SEEDING EVERY PAD WITHOUT STRAY GROWTH: PROBLEMS AND SOLUTIONS

Conventions and premises for all problems

An array has M equal pads. Each pad has area A and comes with a blocked area B that must stay free of growth. Seeds are points. They land with uniform mean density n_p on the pads and n_b on the blocked area, both per unit area and both counted at the end of the seeding step. Seed counts in disjoint regions are taken to be independent. One seed is enough to activate a pad, and each seed on the blocked area starts one stray growth. The seed selectivity is the ratio S = n_p/n_b. The tolerated chance that at least one pad is unseeded is ε, with 0 < ε < 1. The tolerated expected number of strays is f > 0, counted over the whole array and not per pad. The logarithm ln is natural.

PROBLEM 1. The empty pad

A pad receives λ = n_p A seeds on average. Divide it into N equal cells, each holding one seed with probability λ/N and otherwise none, independently of the other cells. Find the probability q that the pad is empty as N → ∞.

Solution

The pad is empty when all N cells are empty. Independence turns this into a product:

   q_N = (1 − λ/N)^N.

Take the logarithm and expand it for large N at fixed λ:

   ln q_N = N ln(1 − λ/N) = −λ − λ²/(2N) − …

The terms after the first vanish as N → ∞, which leaves

   q = exp(−λ) = exp(−n_p A).

This is the zero-count term of the Poisson distribution P(k) = λ^k exp(−λ)/k!, whose mean is λ.

Answer: q = exp(−n_p A).

PROBLEM 2. The whole array

(a) Find the probability P that at least one of the M pads is unseeded.
(b) Show that P ≤ M exp(−λ), with strict inequality for M ≥ 2.
(c) Evaluate the expected number of unseeded pads for M = 1000000 and a mean of one seed per pad.

Solution

(a) A given pad is seeded with probability 1 − q. The pads are disjoint, so all of them are seeded with probability (1 − q)^M. The complement is

   P(λ) = 1 − [1 − exp(−λ)]^M.

Since exp(−λ) falls as λ rises, P falls strictly with λ.

(b) Let K be the number of unseeded pads. Its mean is the sum of M equal probabilities, so E[K] = Mq. Write the two quantities as sums over the possible values of K:

   P = Prob(K=1) + Prob(K=2) + …
   E[K] = 1·Prob(K=1) + 2·Prob(K=2) + …

Each term of the second sum is at least as large as its partner in the first. Hence P ≤ Mq = M exp(−λ). For M ≥ 2 the value K = 2 has positive probability and counts twice in E[K], so the inequality is strict.

(c) With λ = 1 the expected number is M exp(−1) = 3.68 × 10⁵. A mean of one seed per pad therefore does not activate every pad.

PROBLEM 3. The seed density that the pads need

(a) Find the smallest mean count λ₀ for which P ≤ ε.
(b) Show that λ₁ = ln(M/ε) is sufficient, and bound the difference λ₁ − λ₀.

Solution

(a) P falls strictly with λ, so the smallest permitted λ satisfies P(λ₀) = ε:

   [1 − exp(−λ₀)]^M = 1 − ε
   exp(−λ₀) = 1 − (1 − ε)^(1/M)
   λ₀ = −ln[1 − (1 − ε)^(1/M)].

The necessary and sufficient condition on the pad density is n_p ≥ λ₀/A.

(b) Insert λ₁ in the bound of Problem 2:

   P(λ₁) ≤ M exp(−λ₁) = M · ε/M = ε.

So λ₁ meets the requirement, and λ₀ ≤ λ₁ follows because λ₀ is the smallest value that does. For M ≥ 2 the bound is strict, and so λ₀ < λ₁.

For the other side, define μ = −ln(1 − ε). Then (1 − ε)^(1/M) = exp(−μ/M). The inequality 1 − exp(−x) ≤ x for x ≥ 0 gives

   exp(−λ₀) = 1 − exp(−μ/M) ≤ μ/M,
   λ₀ ≥ ln(M/μ).

Together,

   ln(M/μ) ≤ λ₀ ≤ ln(M/ε),
   0 ≤ λ₁ − λ₀ ≤ ln(μ/ε).

The upper limit on the difference depends on ε alone and not on the number of pads.

Answer: n_p = ln(M/ε)/A is a sufficient density; the smallest sufficient density is λ₀/A.

PROBLEM 4. The seed density that the blocked area allows

(a) Find the largest n_b for which the expected number of strays on the array is at most f.
(b) Find the chance of a stray-free array at this density.
(c) Give a lower bound for the chance that every pad is seeded and no stray occurs.

Solution

(a) The total blocked area is MB. The expected number of strays is n_b M B, so the condition n_b M B ≤ f gives

   n_b ≤ f/(M B).

(b) The stray count is a Poisson variable. At the largest permitted density its mean is f, and its zero-count term is exp(−f). At least one stray then occurs with probability 1 − exp(−f), which is smaller than f.

(c) Pads and blocked area are disjoint, so their counts are independent. Every pad is seeded with probability at least 1 − ε, and no stray occurs with probability at least exp(−f). Hence

   Prob(perfect array) ≥ (1 − ε) exp(−f).

PROBLEM 5. The seed selectivity

(a) Combine Problems 3 and 4 into the smallest possible ratio S₀ = n_p/n_b.
(b) Let S stay the same while the seeding dose changes both densities. Show that a suitable dose exists exactly when S ≥ S₀, and find the range of suitable doses.
(c) State the simple sufficient ratio S₁ that follows from λ₁.

Solution

(a) The pads require n_p ≥ λ₀/A. The blocked area requires n_b ≤ f/(MB). Dividing the smallest numerator by the largest denominator gives

   S ≥ S₀ = M B λ₀/(A f).

(b) With n_b = n_p/S, the stray condition becomes n_p ≤ S f/(MB). A suitable pad density must therefore lie in the window

   λ₀/A ≤ n_p ≤ S f/(M B).

The window contains a value exactly when its lower end does not exceed its upper end, which is the condition S ≥ S₀. The ratio of the two ends is

   n_max/n_min = S f A/(M B λ₀) = S/S₀.

A large ratio S does not by itself secure the result: the dose must also place n_p inside the window.

(c) Replacing λ₀ by the sufficient value λ₁ gives

   S₁ = M B ln(M/ε)/(A f).

At S = S₁ the density n_p = ln(M/ε)/A meets both conditions. Since λ₀ ≤ λ₁, also S₀ ≤ S₁. Thus S₁ is a sufficient ratio, while S₀ is the necessary one. Their relative difference is

   (S₁ − S₀)/S₁ = (λ₁ − λ₀)/λ₁ ≤ ln(μ/ε)/ln(M/ε).

PROBLEM 6. Array size, dose variation and selectivity index

(a) Find how S₁ responds to M when f is fixed for the whole array, and when the tolerated strays per pad φ = f/M are fixed instead.
(b) The dose varies from run to run, so that both densities lie between (1 − w) and (1 + w) times their set values, with 0 ≤ w < 1 and S unchanged. Find a sufficient ratio S_w and the matching set density.
(c) Express the selectivity index σ = (n_p − n_b)/(n_p + n_b) through S.

Solution

(a) At fixed f, A, B and ε, take the logarithm of S₁ and differentiate:

   ln S₁ = ln M + ln[ln(M/ε)] + constant
   d ln S₁/d ln M = 1 + 1/ln(M/ε).

The ratio grows faster than in proportion to M. One factor M comes from the total blocked area, and the logarithm comes from the number of pads that must be seeded.

At fixed φ, insert f = Mφ:

   S₁ = B ln(M/ε)/(A φ).

The factor M cancels and the logarithm remains. The meaning of the stray limit thus decides how the requirement grows with the array.

The sufficient ratio S₁ is plotted against the number of pads M for the assumed values B/A = 3 and ε = 0.01, with either f = 0.1 or φ = 1 × 10⁻⁷ held fixed. At fixed f it climbs slightly faster than M, while at fixed φ it rises only logarithmically. The curves cross at M = 1000000, where the two stray limits coincide.

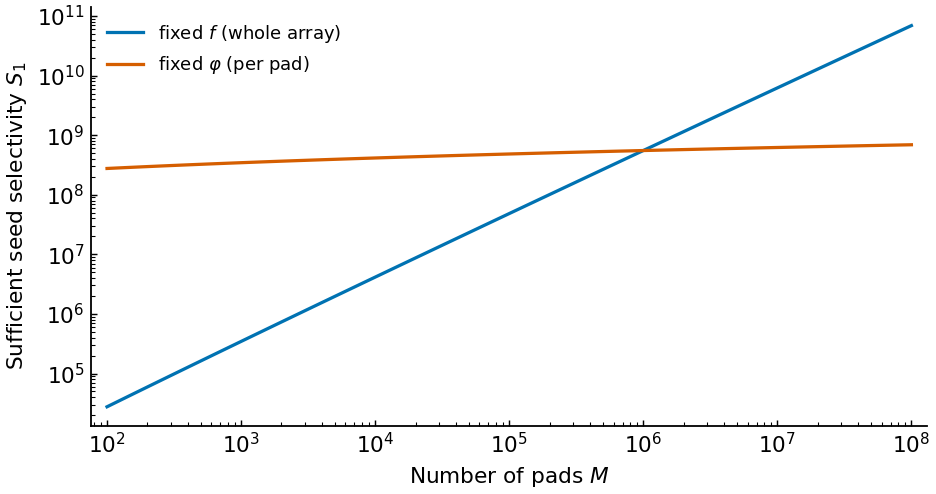

(b) The weakest run must still seed the pads, and the strongest run must still respect the stray limit. With set density n_s on the pads:

   (1 − w) n_s ≥ λ₁/A
   (1 + w) n_s/S ≤ f/(M B).

Choose n_s = λ₁/[A(1 − w)], which satisfies the first line with equality. The second line then gives

   S ≥ S_w = S₁ (1 + w)/(1 − w).

(c) Divide numerator and denominator of σ by n_b:

   σ = (S − 1)/(S + 1),   1 − σ = 2/(S + 1).

The distance of σ from 1 carries the requirement.

PROBLEM 7. Pd seeds on 1000000 pads

Pd seeds are to activate M = 1000000 square pads of side s = 20 nm. The pads form a square array with an assumed pitch p = 40 nm, and the whole area between them is blocked. The tolerances are assumed as well: ε = 0.01 for any unseeded pad and f = 0.1 expected strays on the whole array. The Pd seeds obey the premises stated at the start.

(a) Find the pad density and the mean number of seeds per pad.
(b) Find the permitted density on the blocked area.
(c) Find the required seed selectivity and the selectivity index.
(d) Find the expected number of unseeded pads if the selectivity reaches half of S₁ and the stray limit is still kept.
(e) Find the ratio and set density for an assumed dose variation w = 0.1.

Solution

(a) The areas are

   A = s² = 400 nm²
   B = p² − s² = 1200 nm².

The sufficient mean count and the smallest one are

   λ₁ = ln(M/ε) = 18.421
   λ₀ = −ln[1 − (1 − ε)^(1/M)] = 18.416.

The sufficient pad density is

   n_p = λ₁/A = 0.0461 nm⁻² = 4.61 × 10¹² cm⁻².

The mean area per seed is 1/n_p = 21.7 nm².

(b) The blocked area of the whole array is MB = 1200 µm². The stray limit gives

   n_b = f/(M B) = 8330 cm⁻².

(c) The sufficient ratio is

   S₁ = M B ln(M/ε)/(A f) = 5.53 × 10⁸.

The necessary ratio S₀ lies below it by 0.027 percent. For the selectivity index,

   1 − σ = 2/(S₁ + 1) = 3.62 × 10⁻⁹.

With S = S₁ and the densities of (a) and (b), the array is perfect with a probability of at least (1 − ε) exp(−f) = 0.896.

(d) Keeping n_b at its limit while S = S₁/2 halves the pad density, so the mean count is λ₁/2. The expected number of unseeded pads becomes

   M exp(−λ₁/2) = M (ε/M)^(1/2) = (M ε)^(1/2) = 100.

Halving the selectivity raises this number from ε = 0.01 to the value above, because the mean count enters through an exponential.

(e) The dose variation multiplies the ratio by (1 + w)/(1 − w) = 1.22:

   S_w = 6.75 × 10⁸
   n_s = λ₁/[A(1 − w)] = 5.12 × 10¹² cm⁻².

At the weakest dose the pads receive the density found in (a). At the strongest dose the expected number of strays equals f.

Final answer: for the assumed pitch and tolerances, a pad density of 4.61 × 10¹² cm⁻² together with a pad-to-blocked seed ratio of 5.53 × 10⁸ meets both requirements. With the assumed dose variation, the sufficient ratio is 6.75 × 10⁸.